\section*{Load sharing and saturation with active-particle density}

\subsection*{Statement}

A polishing pad presses spherical abrasive particles of diameter $d$ against a film. In a contact patch of area $A$ there are $N$ active particles, meaning particles lodged between pad and film, and their density is $n=N/A$. The pad exerts the mean normal pressure $p$ on the same area $A$. Let $H_p$ be the largest normal pressure that the pad material can exert on a particle. Under the premises listed below, a fully embedded particle carries
\begin{equation}
F_1=\frac{\pi d^{2}H_p}{4},
\label{eq:F1}
\end{equation}
and the fraction $\phi$ of the patch load that passes through particles is
\begin{equation}
\phi=\min\!\left(1,\frac{n}{n_s}\right),\qquad
n_s=\frac{p}{F_1}=\frac{4p}{\pi d^{2}H_p}.
\label{eq:phi}
\end{equation}
For $n\le n_s$ every particle carries $F_1$, and direct contact between pad and film carries the remaining load. For $n>n_s$ the particles carry the whole load, their mean load is $p/n<F_1$, and at most the share $n_s/n$ of them can be fully loaded.

\subsection*{Premises and conventions}

Forces are counted positive when they press the film down. The premises are as follows.

\begin{enumerate}
\item The particles are rigid, weightless spheres of equal diameter in a single layer. Their footprints, the discs of area $\pi d^2/4$ seen from above, lie inside the patch and do not overlap.
\item The pad acts vertically on a particle through normal pressure on its upper hemisphere. This pressure lies between $0$ and $H_p$. The particle is fully embedded when the pressure equals $H_p$ over the whole hemisphere.
\item The motion is slow enough for vertical forces to balance at each instant. The load $pA$ passes to the film through particles or through direct pad contact. Neither path pulls, and no fluid carries load.
\item The pad reaches the film only after it has closed over every particle in the patch. Direct contact therefore carries load only if all particles in the patch are fully embedded.
\end{enumerate}

The density $n$ and the pressure $p$ refer to the same area, that of the patch in contact.

\subsection*{Proof}

\paragraph{Step 1: the load on one particle.}
Let $\theta$ be the angle between the upward vertical and the outward normal of the sphere, and let $\varphi$ be the azimuth. The surface element is $(d^2/4)\sin\theta\,d\theta\,d\varphi$. A normal pressure $q(\theta,\varphi)$ pushes the particle down with the component $q\cos\theta$ per unit area, so that particle $i$ carries
\begin{equation}
F_i=\frac{d^{2}}{4}\int_0^{2\pi}\!\!\int_0^{\pi/2}
q_i(\theta,\varphi)\cos\theta\sin\theta\,d\theta\,d\varphi .
\label{eq:Fi}
\end{equation}
For $q_i=H_p$ the polar integral is $1/2$ and the azimuthal integral is $2\pi$. Their product with $d^2H_p/4$ gives Eq.~\eqref{eq:F1}. The weight $\cos\theta\sin\theta$ is nonnegative on the hemisphere, and $0\le q_i\le H_p$. Hence
\begin{equation}
0\le F_i\le F_1 .
\label{eq:cap}
\end{equation}
The upper equality holds when the particle is fully embedded. If the pressure is below $H_p$ on any part of the hemisphere with nonzero area, the integral is smaller and $F_i<F_1$.

\paragraph{Step 2: force balance.}
Let $D\ge0$ be the load carried by direct contact. Premise 3 gives
\begin{equation}
pA=\sum_{i=1}^{N}F_i+D,\qquad
\phi=\frac{1}{pA}\sum_{i=1}^{N}F_i=1-\frac{D}{pA}.
\label{eq:balance}
\end{equation}
Since $D\ge0$, the fraction $\phi$ cannot exceed one.

\paragraph{Step 3: densities up to $n_s$.}
Let $n\le n_s$, which means $NF_1\le pA$. Suppose that at least one particle were not fully loaded. Premise 4 would then give $D=0$, and Eq.~\eqref{eq:balance} would require $\sum_iF_i=pA$. But one load below $F_1$, with all others at most $F_1$, gives $\sum_iF_i<NF_1\le pA$. This is a contradiction, so every particle carries $F_1$. Therefore
\begin{equation}
\phi=\frac{NF_1}{pA}=\frac{nF_1}{p}
=\frac{n\pi d^{2}H_p}{4p}=\frac{n}{n_s}.
\label{eq:below}
\end{equation}
At $n=n_s$ this fraction is one and $D=0$.

\paragraph{Step 4: densities above $n_s$.}
Let $n>n_s$, which means $NF_1>pA$. If every particle were fully loaded, the particles alone would carry more than $pA$, contrary to Eq.~\eqref{eq:balance} with $D\ge0$. Hence at least one particle is not fully loaded. Premise 4 gives $D=0$, so $\phi=1$. The mean particle load is
\begin{equation}
\overline{F}=\frac{pA}{N}=\frac{p}{n}=F_1\frac{n_s}{n}<F_1 .
\label{eq:mean}
\end{equation}
If $M$ of the particles are fully loaded, their joint load $MF_1$ cannot exceed $pA$. Therefore
\begin{equation}
M\le\frac{pA}{F_1}=n_sA,\qquad
\frac{M}{N}\le\frac{n_s}{n}.
\label{eq:M}
\end{equation}
Steps 3 and 4 together prove Eq.~\eqref{eq:phi}. The balance fixes the mean load above $n_s$ but leaves open how the load is divided among the particles. \hfill$\square$

\subsection*{Coverage and room for the particles}

The footprints cover the fraction $c=n\pi d^2/4$ of the patch. Equation~\eqref{eq:below} can then be written $\phi=cH_p/p$ for $n\le n_s$, and the coverage at saturation is
\begin{equation}
c_s=\frac{p}{H_p}.
\label{eq:cs}
\end{equation}
It does not depend on the particle diameter. Smaller particles require a larger number density in proportion to $d^{-2}$, but the same coverage.

Saturation requires that the particles fit into one layer. In the densest plane arrangement of equal discs, the hexagonal one, a cell of area $\sqrt3\,d^2/2$ holds one disc. By Thue's theorem the coverage of a patch that is wide compared with $d$ is bounded, in the limit of large width, by
\begin{equation}
c_{\max}=\frac{\pi d^2/4}{\sqrt3\,d^2/2}=\frac{\pi}{2\sqrt3}.
\label{eq:pack}
\end{equation}
If $p<c_{\max}H_p$, a single layer can therefore reach saturation in a sufficiently wide patch. If $p>c_{\max}H_p$, the layer in a sufficiently wide patch fills up first, and the largest load fraction tends to $c_{\max}H_p/p<1$ in the limit of large width.

The area outside the footprints is $(1-c)A$. For $n\le n_s$ and $c<1$, the mean direct pressure on it follows from Eq.~\eqref{eq:balance} with $F_i=F_1$:
\begin{equation}
p_d=\frac{D}{(1-c)A}=\frac{p-cH_p}{1-c},\qquad
\frac{dp_d}{dc}=\frac{p-H_p}{(1-c)^2}.
\label{eq:pd}
\end{equation}
For $p<H_p$ the derivative is negative. The direct pressure falls from $p$ without particles to zero at $c=c_s$.

\subsection*{The same result as a function of pressure}

At fixed density $n$ the condition $n=n_s$ defines the pressure
\begin{equation}
p_s=nF_1=\frac{n\pi d^{2}H_p}{4}.
\label{eq:ps}
\end{equation}
For $p<p_s$ one has $n>n_s$. The particles then carry everything, and their mean load $p/n$ is proportional to $p$. For $p\ge p_s$ each particle carries $F_1$, whatever the pressure, and the excess $p-p_s$ passes through direct contact. A patch with a given particle density thus enters the saturated regime when its pressure is lowered below $p_s$.

The patch pressure must be distinguished from the nominal down pressure $P_0$. Let patches of equal pressure $p$ occupy the fraction $f_c$ of the nominal area, and let them carry the whole down force. Then $P_0=f_cp$, and the number of active particles per nominal area at saturation is
\begin{equation}
f_cn_s=\frac{f_cp}{F_1}=\frac{P_0}{F_1}.
\label{eq:nominal}
\end{equation}
The contact fraction cancels from this number, while the density within the patches is $n_s=P_0/(f_cF_1)$.

\subsection*{Consequence for removal by grooving}

The load balance fixes the removal up to $n_s$ and bounds it above $n_s$ once the removal by one particle is specified. Add these premises. The film yields under the normal pressure $H_w>2H_p$. A sliding particle is supported by the front half of a circular contact of radius $a$. It leaves a groove with the profile of the sphere, and a fixed fraction $\kappa$ of the groove volume is removed. The grooves are cut into locally flat film, direct pad contact removes nothing, and the drag on a particle is balanced by horizontal forces at its equator, which do not enter the vertical balance.

With $r=d/2$, the supporting area $\pi a^2/2$ gives
\begin{equation}
F=\frac{\pi a^2H_w}{2},\qquad
\frac{a^2}{r^2}=\frac{2H_p}{H_w}\frac{F}{F_1}.
\label{eq:a}
\end{equation}
The second form uses $F_1=\pi r^2H_p$. Because $H_w>2H_p$, the radius $a$ stays below $r$ for every permitted load. The cross-section of the groove is the circular segment of half-width $a$,
\begin{equation}
S=2\int_0^a\!\left(\sqrt{r^2-x^2}-\sqrt{r^2-a^2}\right)dx
=r^2\arcsin\frac ar-a\sqrt{r^2-a^2}.
\label{eq:S}
\end{equation}
Differentiation gives $dS/da=2a^2/\sqrt{r^2-a^2}$. Division by $d(a^2)/da=2a$ yields
\begin{equation}
\frac{dS}{d(a^2)}=\frac{a}{\sqrt{r^2-a^2}} .
\label{eq:convex}
\end{equation}
The right side increases with $a$, and $a^2$ is proportional to $F$. Hence $S(F)$ is a convex function with $S(0)=0$.

The removed thickness per sliding distance is $G=(\kappa/A)\sum_iS(F_i)$. For $n\le n_s$ all loads equal $F_1$, so $G=\kappa nS(F_1)$ grows in proportion to $n$. For $n\ge n_s$ two bounds follow from convexity. The chord from $0$ to $F_1$ lies on or above the curve, so $S(F_i)\le(F_i/F_1)S(F_1)$. Summation with $\sum_iF_i=pA$ gives the upper bound. Jensen's inequality, which places the mean of $S$ at or above $S$ of the mean load, gives the lower one:
\begin{equation}
\kappa n\,S\!\left(\frac pn\right)\le G\le\kappa n_sS(F_1),
\qquad n\ge n_s .
\label{eq:bounds}
\end{equation}
Removal therefore cannot exceed its value at $n_s$, however the load is divided. The lower bound is attained when all particles share the load equally. It equals $\kappa p\,S(\overline F)/\overline F$ with $\overline F=p/n$. Since $S(F)/F$ increases with $F$ for a strictly convex $S$ with $S(0)=0$, removal under equal sharing falls as $n$ rises beyond $n_s$.

For shallow grooves, expansion of Eq.~\eqref{eq:S} gives $S\to2a^3/(3r)$ as $a/r\to0$, so $S\propto F^{3/2}$. In this limit the lower bound becomes $\kappa n_sS(F_1)\,(n_s/n)^{1/2}$.

\subsection*{Numerical illustration}

Consider a model of copper polishing with silica spheres of diameter 70 nm at a nominal down pressure of 7 kPa. The assumed parameters are a contact fraction $f_c$ of 0.001, a pad pressure limit $H_p$ of 50 MPa and a film yield pressure $H_w$ of 1500 MPa. The results belong to this model.

The patch pressure is $p=P_0/f_c$, or 7 MPa. Equation~\eqref{eq:F1} gives a full particle load of 192 nN. In a square patch of side 1000 nm, saturation corresponds to $n_sA$ equal to 36.4 particles. The coverage at this point is 0.140, below the packing limit of 0.907. Referred to an equally large square of nominal area, the saturation number is 0.0364.

Two assumed particle numbers, 20 and 80 in the patch, lie on either side of saturation. Equations~\eqref{eq:phi}, \eqref{eq:mean}, \eqref{eq:M} and \eqref{eq:pd} give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Active particles in the patch & 20 & 80\\
\hline
Coverage $c$ & 0.0770 & 0.308\\
Load fraction $\phi$ & 0.550 & 1\\
Mean direct pressure (MPa) & 3.41 & 0\\
Mean particle load (nN) & 192 & 87.5\\
Largest number fully loaded & 20 & 36\\
\hline
\end{tabular}
\end{center}

A fully loaded particle cuts a groove of half-width 9.04 nm and depth 1.19 nm. With 80 particles sharing the load equally, Eq.~\eqref{eq:bounds} gives a removal per sliding distance of 0.667 times the value at saturation. In this model, under equal sharing, the particles added beyond $n_s$ take load from the others and reduce the removal.

The removal per sliding distance, relative to its value at saturation, is plotted against the number of active particles in the square patch of side 1000 nm, with $d$ = 70 nm, $p$ = 7 MPa, $H_p$ = 50 MPa and $H_w$ = 1500 MPa held fixed. Up to $n_sA$ the two curves coincide and rise in proportion to $N$. Beyond it the upper bound stays constant while the removal under equal sharing falls, and the gap between them is the range left open by the unknown division of the load.

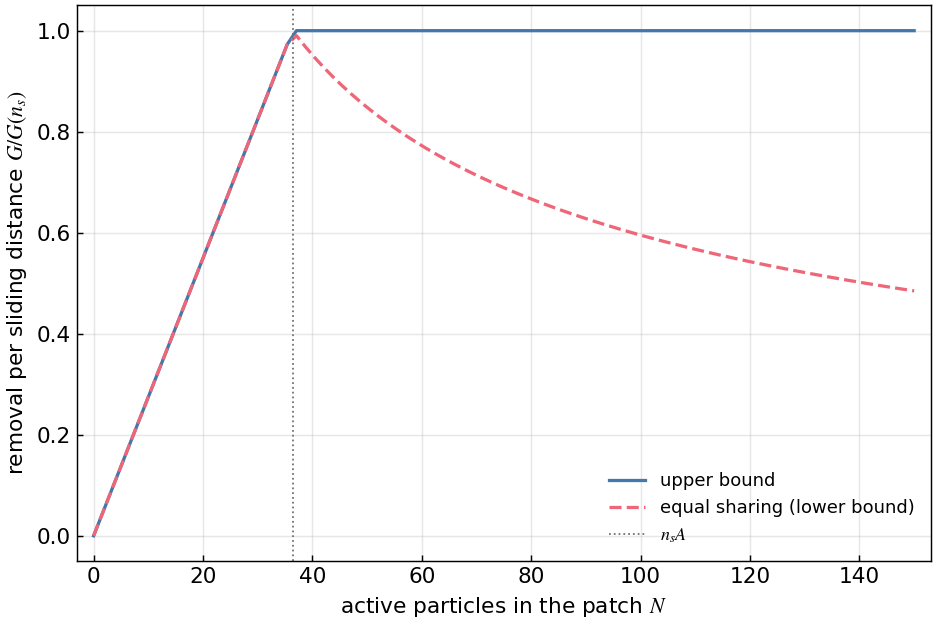

